\section{Duty-cycle law for trap occupation under fast pulsed stress}

\subsection{The model and the claim}

Take a model inverter whose n-channel transistor has a channel of low-temperature polycrystalline silicon (LTPS). A periodic input switches the transistor on for a fraction $D$ of each period $t_p$ and off for the remaining fraction $1-D$, with $0<D<1$. A trap near the channel holds either no electron or one. Its occupancy $f$ is the probability that it is filled.

The trap obeys two rules:
\begin{itemize}
\item In the on phase an empty trap captures an electron at rate $c$, and a filled trap keeps its electron.
\item In the off phase a filled trap emits its electron at rate $e$, and an empty trap stays empty.
\end{itemize}
Both rates are positive and constant within their phase. The letter $e$ means the emission rate throughout; the exponential function is written $\exp$. Time starts at the beginning of an on phase, with occupancy $f_0$.

The claim is that for pulses much shorter than $1/c$ and $1/e$ the occupancy follows
\begin{equation}
f(t)=F+(f_0-F)\exp(-\Gamma t),
\label{law}
\end{equation}
with
\begin{equation}
F=\frac{Dc}{Dc+(1-D)e},\qquad \Gamma=Dc+(1-D)e .
\label{FG}
\end{equation}
Precisely, (\ref{law}) is the limit $t_p\to0$ at fixed $t$, $c$, $e$ and $D$. Two numbers measure how short the pulses are:
\begin{equation}
a=cDt_p,\qquad b=e(1-D)t_p,\qquad a+b=\Gamma t_p .
\label{ab}
\end{equation}
The first is the on time divided by $1/c$, the second the off time divided by $1/e$.

\subsection{Route 1: follow the rate equation through one period}

\paragraph{Predict.} The occupancy is $f_n$ at the start of an on phase. Which quantity decays exponentially during that phase: the filled fraction or the empty one?

\paragraph{Step 1.} Capture acts on empty traps, so
\begin{equation}
\frac{df}{dt}=c(1-f)\quad\mbox{(on)},\qquad
\frac{df}{dt}=-ef\quad\mbox{(off)}.
\label{rate}
\end{equation}
The empty fraction $1-f$ decays in the on phase. After the on time $Dt_p$ it has shrunk by the factor $\exp(-a)$, and the occupancy is
\begin{equation}
f_n'=1-(1-f_n)\exp(-a).
\label{on}
\end{equation}
In the off phase the filled fraction shrinks by the factor $\exp(-b)$. The next on phase therefore starts with
\begin{equation}
f_{n+1}=\exp(-b)f_n'
=\exp(-a-b)f_n+\exp(-b)\left[1-\exp(-a)\right].
\label{map}
\end{equation}

\paragraph{Predict.} The map (\ref{map}) is a straight line in $f_n$ with slope below one. What happens to the distance from its fixed point in each period?

\paragraph{Step 2.} Setting $f_{n+1}=f_n=f_-$ gives the fixed point
\begin{equation}
f_-=\frac{\exp(-b)\left[1-\exp(-a)\right]}{1-\exp(-a-b)}
=\frac{\exp(a)-1}{\exp(a+b)-1}.
\label{trough}
\end{equation}
Subtracting the fixed-point equation from (\ref{map}) shows that the distance is multiplied by $\exp(-a-b)$ in each period. After $n$ periods, at $t_n=nt_p$,
\begin{equation}
f_n-f_-=(f_0-f_-)\exp(-\Gamma t_n).
\label{strobe}
\end{equation}
At these sampling times the rate is $\Gamma$ for any pulse length. The short-pulse condition is needed for the occupancy itself.

\paragraph{Predict.} The steady waveform rises in each on phase and falls in each off phase. Does $F$ lie above its peak, below its trough or between the two?

\paragraph{Step 3.} The value $f_-$ is the trough. The peak, at the end of the on phase, is larger by the factor $\exp(b)$:
\begin{equation}
f_+=\frac{1-\exp(-a)}{1-\exp(-a-b)} .
\label{peak}
\end{equation}
Two integrals locate $F=a/(a+b)$:
\begin{equation}
\frac{1-\exp(-y)}{y}=\int_0^1\exp(-yu)\,du,\qquad
\frac{\exp(y)-1}{y}=\int_0^1\exp(yu)\,du .
\label{mono}
\end{equation}
For $y>0$ the first decreases with $y$ and the second increases. Comparing $y=a$ with the larger value $y=a+b$ in each gives
\begin{equation}
f_-<\frac{a}{a+b}=F<f_+ .
\label{bracket}
\end{equation}
So $F$ lies between trough and peak. Their separation is
\begin{equation}
f_+-f_-=\frac{\left[1-\exp(-a)\right]\left[1-\exp(-b)\right]}{1-\exp(-a-b)} .
\label{ripple}
\end{equation}
Each bracket in the numerator is smaller than the denominator. Cancelling one of them leaves a bound of $1-\exp(-a)$, which is below $a$; cancelling the other leaves a bound below $b$. The whole steady waveform therefore stays within the smaller of $a$ and $b$ from $F$. As $t_p\to0$ the ripple vanishes and the waveform becomes the constant $F$.

\paragraph{Predict.} Equation (\ref{strobe}) describes the approach at the sampling times. Can the decay between them drift away from $\exp(-\Gamma t)$?

\paragraph{Step 4.} Let $\delta(t)$ be the difference between the actual occupancy and the steady waveform. Subtracting two solutions of (\ref{rate}) gives $d\delta/dt=-c\delta$ in the on phase and $d\delta/dt=-e\delta$ in the off phase. Hence $\delta(t)=\delta(0)\exp[-K(t)]$, where $K$ grows at rate $c$ or $e$ according to the phase.

In the on phase $K-\Gamma t$ changes at the rate $c-\Gamma=(1-D)(c-e)$ for a time $Dt_p$. In the off phase it changes at the rate $e-\Gamma=-D(c-e)$ for a time $(1-D)t_p$, which brings it back to zero. Thus
\begin{equation}
\left|K(t)-\Gamma t\right|\le D(1-D)\left|c-e\right|t_p .
\label{drift}
\end{equation}
The bound does not grow with $t$ and vanishes with $t_p$. Since $\delta(0)=f_0-f_-$ tends to $f_0-F$, the sum of steady waveform and difference tends to (\ref{law}). This completes the first derivation.

\subsection{Route 2: ask what happened last}

This route starts again from the two rules and uses no differential equation. Replace the trap's transitions by random attempts. Capture attempts arrive as a Poisson process of rate $c$ in the on phases, and emission attempts as a Poisson process of rate $e$ in the off phases. The attempts are independent of the initial state and arrive whether the trap is filled or empty. A capture attempt leaves the trap filled, and an emission attempt leaves it empty. An empty trap in an on phase then fills at rate $c$, and a filled trap in an off phase empties at rate $e$, as the rules require.

\paragraph{Predict.} You are handed the complete list of attempts up to time $t$. How many entries do you need to read to know the state of the trap?

\paragraph{Step 1.} One entry suffices: the latest. If it is a capture attempt, the trap is filled; if it is an emission attempt, the trap is empty. If the list is blank, the trap is still in its initial state.

A period contains on average $a$ capture attempts and $b$ emission attempts. The probability that it contains none is $\exp(-a)\exp(-b)=\exp(-\Gamma t_p)$. Periods are independent, so the list is still blank after $n$ periods with probability
\begin{equation}
P_0(n)=\exp(-n\Gamma t_p)=\exp(-\Gamma t_n).
\label{blank}
\end{equation}
The approach rate $\Gamma$ is thus the rate at which the initial state is forgotten.

\paragraph{Predict.} Suppose the list is not blank. Does the chance that its latest entry is a capture depend on how many periods ago that entry was made?

\paragraph{Step 2.} It does not. Go back from $t_n$ to the latest period that contains an attempt. The blank periods after it are independent of its contents, so it behaves like any single period known to contain at least one attempt. Let $p$ be the probability that the last attempt in such a period is a capture. Then
\begin{equation}
f_n=f_0\exp(-\Gamma t_n)+\left[1-\exp(-\Gamma t_n)\right]p .
\label{memory}
\end{equation}

\paragraph{Predict.} For short pulses, a period that contains any attempt will most likely contain just one. What is the chance that this single attempt is a capture?

\paragraph{Step 3.} One capture and no emission has probability $a\exp(-a)\exp(-b)$. One emission and no capture has probability $b\exp(-b)\exp(-a)$. Given exactly one attempt, it is a capture with probability
\begin{equation}
\frac{a\exp(-a-b)}{(a+b)\exp(-a-b)}=\frac{a}{a+b}=F .
\label{single}
\end{equation}
$F$ is therefore the mean number of capture attempts per period divided by the mean number of all attempts per period.

Periods with two or more attempts remain. Write $x=a+b$, and let $m$ be the probability of at least two attempts, given at least one. From the Poisson distribution with mean $x$,
\begin{equation}
m=\frac{1-\exp(-x)-x\exp(-x)}{1-\exp(-x)}
=\frac{\int_0^x y\exp(-y)\,dy}{\int_0^x\exp(-y)\,dy} .
\label{multi}
\end{equation}
The last form is a mean of $y$ over the interval from $0$ to $x$, with a weight that decreases with $y$. Such a mean lies below the midpoint, so $m<x/2$.

Let $r$ be the probability that the last attempt is a capture when there are at least two. Then $p=(1-m)F+mr$, and since $r$ and $F$ both lie between 0 and 1,
\begin{equation}
|p-F|=m|r-F|\le m<\frac{a+b}{2} .
\label{pbound}
\end{equation}
As $t_p\to0$, $p$ tends to $F$.

\paragraph{Step 4.} For a time $t$ between $t_n$ and $t_{n+1}$, the state can differ from that at $t_n$ if an attempt has occurred in between. The probability of this is at most $1-\exp(-x)$, which is below $x$ and vanishes with $t_p$. Equation (\ref{memory}) with $p\to F$ then becomes (\ref{law}) at every fixed $t$. This completes the second derivation.

\paragraph{Cross-check.} The last attempt in a period is a capture when the on phase has at least one attempt and the off phase has none. Dividing that probability by the probability of a non-blank period gives
\begin{equation}
p=\frac{\left[1-\exp(-a)\right]\exp(-b)}{1-\exp(-a-b)} ,
\label{cross}
\end{equation}
which is the trough $f_-$ of Route 1. The two routes agree at finite pulse length as well as in the limit.

\subsection{What each route assumes}

Both routes assume strictly periodic switching with instantaneous edges, rates that are constant within each phase and independent of the occupancy, no emission in the on phase and no capture in the off phase.

\paragraph{Route 1} assumes in addition that the occupancy obeys the first-order equations (\ref{rate}). It needs no statement about the timing of individual events. Its steady waveform is close to $F$ when the smaller of $a$ and $b$ is much less than one.

\paragraph{Route 2} assumes that attempts are memoryless and independent of each other and of the initial state. This implies the equations of Route 1: in a short on-phase interval $dt$, the trap is empty and meets a capture attempt with probability $c(1-f)\,dt$, and the off phase follows in the same way. Route 2 thus assumes more, and in return it describes the random state of a single trap. Its error bound (\ref{pbound}) is small when the sum $a+b$ is much less than one.

For a population of identical traps, the mean filled fraction equals $f$ if all start with the same $f_0$, because the mean of a sum is the sum of the means.

\subsection{The inverter at high frequency}

Let the model inverter run at 10 MHz and 125 $^\circ$C, so that the period is 100 ns. Let both rates be thermally activated with a common prefactor $\nu$:
\begin{equation}
c=\nu\exp\left(-\frac{E_c}{k_BT}\right),\qquad
e=\nu\exp\left(-\frac{E_e}{k_BT}\right),
\label{arr}
\end{equation}
where $T$ is the absolute temperature and $k_B$ the Boltzmann constant. The assumed parameters are a prefactor of 1 × 10¹² s$^{-1}$, a capture barrier $E_c$ of 0.75 eV and an emission barrier $E_e$ of 0.80 eV. They give $c$ = 321 s$^{-1}$ and $e$ = 74.7 s$^{-1}$. All numbers that follow from them belong to this model.

\paragraph{Predict.} Here $c>e$. Is the steady occupancy larger or smaller than the duty cycle?

\paragraph{Answer.} From (\ref{FG}),
\begin{equation}
F-D=\frac{D(1-D)(c-e)}{\Gamma} ,
\label{excess}
\end{equation}
so it is larger. Three duty cycles give:

\begin{center}
\begin{tabular}{ccc}
$D$ & $F$ & $1/\Gamma$ (ms)\\
\hline
0.1 & 0.323 & 10.1\\
0.5 & 0.811 & 5.05\\
0.9 & 0.975 & 3.37
\end{tabular}
\end{center}

At $D$ = 0.5 the pulse measures are $a$ = 1.61 × 10⁻⁵ and $b$ = 3.74 × 10⁻⁶. The smaller one bounds the distance of the steady waveform from $F$. One relaxation time $1/\Gamma$ spans 5.05 × 10⁴ periods.

\paragraph{Predict.} At fixed $D$, does changing the frequency within the short-pulse range change $F$? Does heating change it?

\paragraph{Answer.} The period is absent from (\ref{FG}), so frequency has no effect on $F$ in this limit. Temperature enters through
\begin{equation}
F=\frac{D}{D+(1-D)e/c},\qquad
\frac{e}{c}=\exp\left(-\frac{E_e-E_c}{k_BT}\right).
\label{temp}
\end{equation}
With $E_e>E_c$, heating raises $e/c$ and lowers $F$. It also raises both rates, and with them $\Gamma$.

\subsection{Problems with answers}

\paragraph{1.} Which duty cycle leaves the trap half filled in the fast limit?

\emph{Answer.} Setting $F=1/2$ requires $Dc=(1-D)e$, so $D=e/(c+e)$. For the model inverter this is 0.189.

\paragraph{2.} A made-up fast-pulse test at $D$ = 0.5 gives a steady occupancy of 0.6 and a relaxation time of 4 ms. Find both rates.

\emph{Answer.} Equation (\ref{FG}) gives $c=F\Gamma/D$ and $e=(1-F)\Gamma/(1-D)$. The results are $c$ = 300 s$^{-1}$ and $e$ = 200 s$^{-1}$.

\paragraph{3.} The model inverter is slowed to 100 Hz at $D$ = 0.5, with the same $c$ and $e$. Find the trough and the peak of the steady waveform.

\emph{Answer.} Now $a$ = 1.61 and $b$ = 0.374. Equations (\ref{trough}) and (\ref{peak}) give a trough of 0.638 and a peak of 0.927. The fast-limit value 0.811 lies between them, as (\ref{bracket}) requires, but a single number no longer describes the waveform.

The trough and peak of the steady waveform are compared with the fast-limit value $F$ as the switching frequency varies, with $D$ = 0.5 and the same $c$ and $e$ throughout. At the low-frequency end the trap nearly empties and refills in every period; as the frequency rises, trough and peak close in on $F$ from either side.

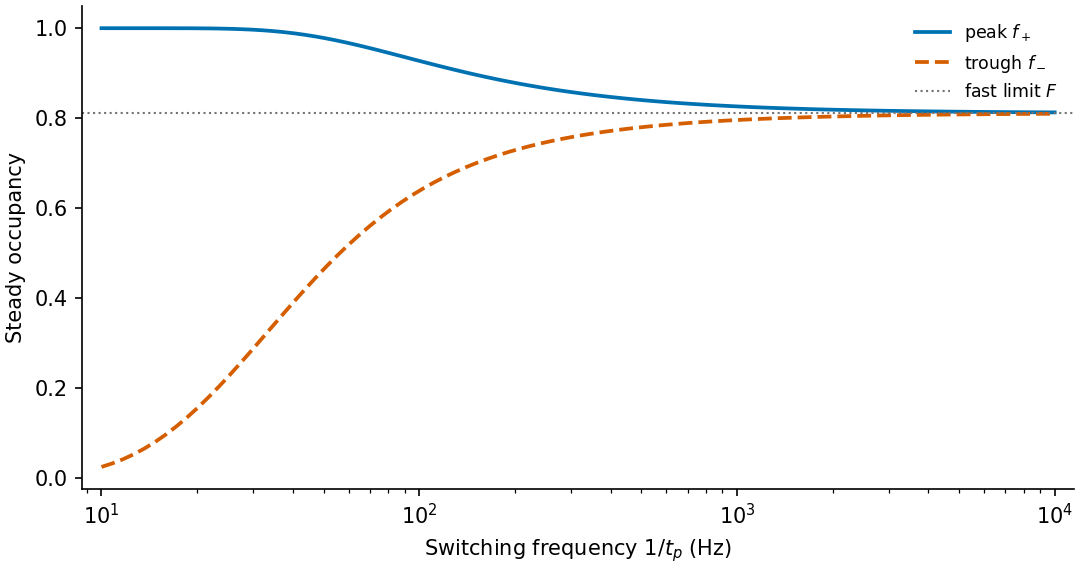

